# Hertz–Knudsen flux and the Schrage correction

## Statement

A monatomic vapour leaves a plane liquid surface in steady state. The liquid has temperature $T_l$ and saturation pressure $p_s$. At the outer edge of the Knudsen layer the vapour is an ideal gas with pressure $p_v$, temperature $T_v$ and drift velocity $u$, positive away from the liquid. The atomic mass is $m$, and $s$ is the common value of the evaporation and condensation coefficients. Mass flux $j$ is positive for net evaporation. Define

$$J=\sqrt{\frac{m}{2\pi k}}\left(\frac{p_s}{\sqrt{T_l}}-\frac{p_v}{\sqrt{T_v}}\right),\qquad S=\frac{u}{\sqrt{2kT_v/m}} .$$

1. **Hertz–Knudsen.** If the returning atoms are counted as those of a vapour at rest, $j=sJ$.
2. **Schrage.** If they are counted from a drifting Maxwellian, then to first order in $S$
$$j=\frac{2s}{2-s}\,J .$$
3. **Three balances.** If mass, momentum and energy are all balanced across the Knudsen layer, with the closure stated below, then for $s=1$ and to first order in the drift
$$j=K\,\sqrt{\frac{m}{2\pi kT_l}}\,(p_s-p_v),\qquad K=\frac{32\pi}{32+9\pi}.$$

The value is $K=$ 1.668, against 2 from Schrage's formula at $s=1$ and $T_v=T_l$. The factor $K$ refers to the pressure difference at the single temperature $T_l$.

## Smallest model: two beams

Let every atom move along the surface normal with velocity $+c$ or $-c$, with densities $n_+$ and $n_-$. Liquid and vapour share the temperature $T$. The vapour density is $n=n_++n_-$, and saturated vapour has density $n_s$, half in each beam. The surface emits $s n_s c/2$ atoms per area and time and reflects the fraction $1-s$ of the arriving atoms:

$$n_+=\tfrac12 s\,n_s+(1-s)\,n_-,\qquad n_++n_-=n .$$

These two linear equations give

$$j=mc\,(n_+-n_-)=\frac{2s}{2-s}\;\frac{mc}{2}\,(n_s-n).$$

The choice $c=\sqrt{2kT/(\pi m)}$ makes the one-way flux $nc/2$ equal to that of a Maxwellian at rest. With $p_s=n_skT$ and $p_v=nkT$, the last factor $\tfrac12 mc(n_s-n)$ is then $J$ at $T_v=T_l=T$. The model therefore has Schrage's factor without an expansion in the drift, as long as $n_-\ge 0$, which means $n\ge s n_s/2$.

The origin of the factor is visible in the returning beam. Its flux is

$$mc\,n_-=\tfrac12 mc\,n-\tfrac12 j .$$

Hertz–Knudsen counting keeps the first term and drops the second.

### Numbers

Take a nearly closed evaporation source for a wiring metal, with atoms of copper mass, 63.546 amu, at 1650 K. The saturation pressure is an assumed 10 Pa and the vapour pressure is set to 9.5 Pa. The fluxes below belong to this model source.

For $s=1$ the beams are $n_+=$ 0.500 $n_s$ and $n_-=$ 0.450 $n_s$. A vapour at rest would return 0.475 $n_s$. The difference $n_+-n_-$ is thus twice the value that Hertz–Knudsen counting gives. With $J=$ 4.29 × 10⁻⁴ kg/(m² s), the beam flux is 8.59 × 10⁻⁴ kg/(m² s). For $s=1/2$ the factor is $2/3$ and the flux is 2.86 × 10⁻⁴ kg/(m² s).

## Proof of Schrage's formula

For a Maxwellian drifting away from the surface, integration over the velocities directed towards it gives the arriving mass flux

$$j_-=p_v\sqrt{\frac{m}{2\pi kT_v}}\;\Gamma(S),\qquad \Gamma(S)=e^{-S^2}-\sqrt\pi\,S\,\mathrm{erfc}\,S .$$

To first order, $\Gamma=1-\sqrt\pi\,S$. Since $j=mp_vu/(kT_v)$, the linear term equals

$$p_v\sqrt{\frac{m}{2\pi kT_v}}\,\sqrt\pi\,S=\frac{j}{2}.$$

This is the term found in the two-beam model. The surface balance is

$$j=s\left(p_s\sqrt{\frac{m}{2\pi kT_l}}-j_-\right)=s\left(J+\frac j2\right),$$

and solving for $j$ gives statement 2.

The plot below shows $j/J$ against $s$ for Hertz–Knudsen counting and for Schrage's formula to first order in $S$. The curves merge at small $s$ and separate as $s$ grows, until Schrage's flux is twice the Hertz–Knudsen value at $s=1$.

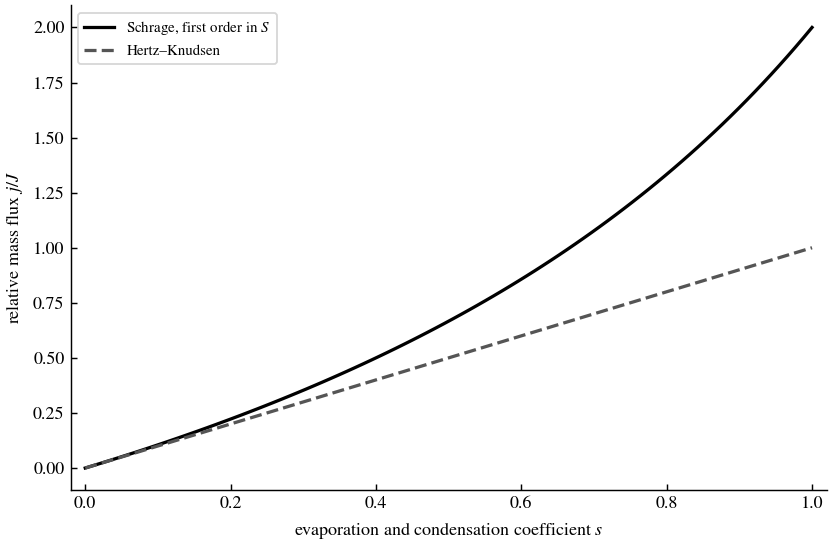

Keeping the full $\Gamma(S)$, with $T_v=T_l$, turns the balance into

$$2\sqrt\pi\,S=s\left[\frac{p_s}{p_v}-\Gamma(S)\right].$$

For the source above and $s=1$ its root is $S=$ 0.0292, and $j/J=$ 1.968. The two-beam value 2 is the low-drift limit of this ratio.

## Proof of the three-balance factor

Set $s=1$. The surface then emits half of a Maxwellian at rest with density $n_s$ and temperature $T_l$. The closure takes the atoms arriving at the surface as the returning half of the outer drifting Maxwellian, multiplied by an amplitude $1+b$. The outer state carries no heat conduction or viscous stress. Write

$$n_v=n_s(1+\nu),\quad T_v=T_l(1+\tau),\quad w=\frac{u}{\sqrt{kT_l/m}},\quad a=\frac{1}{\sqrt{2\pi}} .$$

The quantities $b,\nu,\tau$ are of first order in $w$. Equating the fluxes at the surface to those of the outer state gives:

- mass: $a\,(b+\nu+\tfrac12\tau)=-\tfrac12 w$
- momentum: $b-\nu-\tau=4a\,w$
- energy: $2a\,(b+\nu+\tfrac32\tau)=-\tfrac54 w$

Schrage's isothermal case has $b=\tau=0$. The mass balance then requires $\nu=-w/(2a)$, while the momentum balance requires $\nu=-4aw$. These agree for $w\neq0$ only if $8a^2=4/\pi$ equals 1, which is false. Hence that case violates the momentum balance.

With all three unknowns kept, subtracting the mass balance from half the energy balance gives

$$\tau=-\frac{w}{8a}.$$

The mass balance then gives $b+\nu=-7w/(16a)$, and the momentum balance gives $b-\nu=4aw-w/(8a)$. Elimination of $b$ yields

$$\frac{p_s-p_v}{p_s}=-(\nu+\tau)=\left(\frac{9}{32a}+2a\right)w .$$

To first order $j=mn_s\sqrt{kT_l/m}\;w$, and $p_s\sqrt{m/(2\pi kT_l)}=a\,mn_s\sqrt{kT_l/m}$. Therefore

$$K=\frac{1}{a\left(\dfrac{9}{32a}+2a\right)}=\frac{1}{\dfrac{9}{32}+\dfrac1\pi}=\frac{32\pi}{32+9\pi}.$$

The outer vapour is colder than the liquid when $w>0$. For this reason the reference difference matters: the same solution divided by $J$, with its own $T_v$, gives

$$\frac jJ=\frac{1}{\dfrac{7}{32}+\dfrac1\pi},$$

which is 1.862. The factor $K$ must not be inserted in front of $J$.

## Comparison for the model source at $s=1$

The factor in the table is $j$ divided by $\sqrt{m/(2\pi kT_l)}\,(p_s-p_v)$. The first three rows impose $T_v=T_l$; in the last row $T_v$ follows from the balances.

| Treatment of the returning atoms | Factor | $j$ in kg/(m² s) |
|---|---|---|
| vapour at rest | 1 | 4.29 × 10⁻⁴ |
| two beams | 2 | 8.59 × 10⁻⁴ |
| drifting Maxwellian, full $\Gamma(S)$ | 1.968 | 8.45 × 10⁻⁴ |
| three balances, first order | 1.668 | 7.16 × 10⁻⁴ |

In the last row $w=$ 0.0333, and the vapour outside the Knudsen layer is 17.2 K colder than the liquid.

The two-beam model reproduces Schrage's factor because that factor needs one fact alone: half of the net flux is missing from the returning stream. It cannot reproduce $K$, since its single speed leaves no separate vapour temperature to satisfy an energy balance.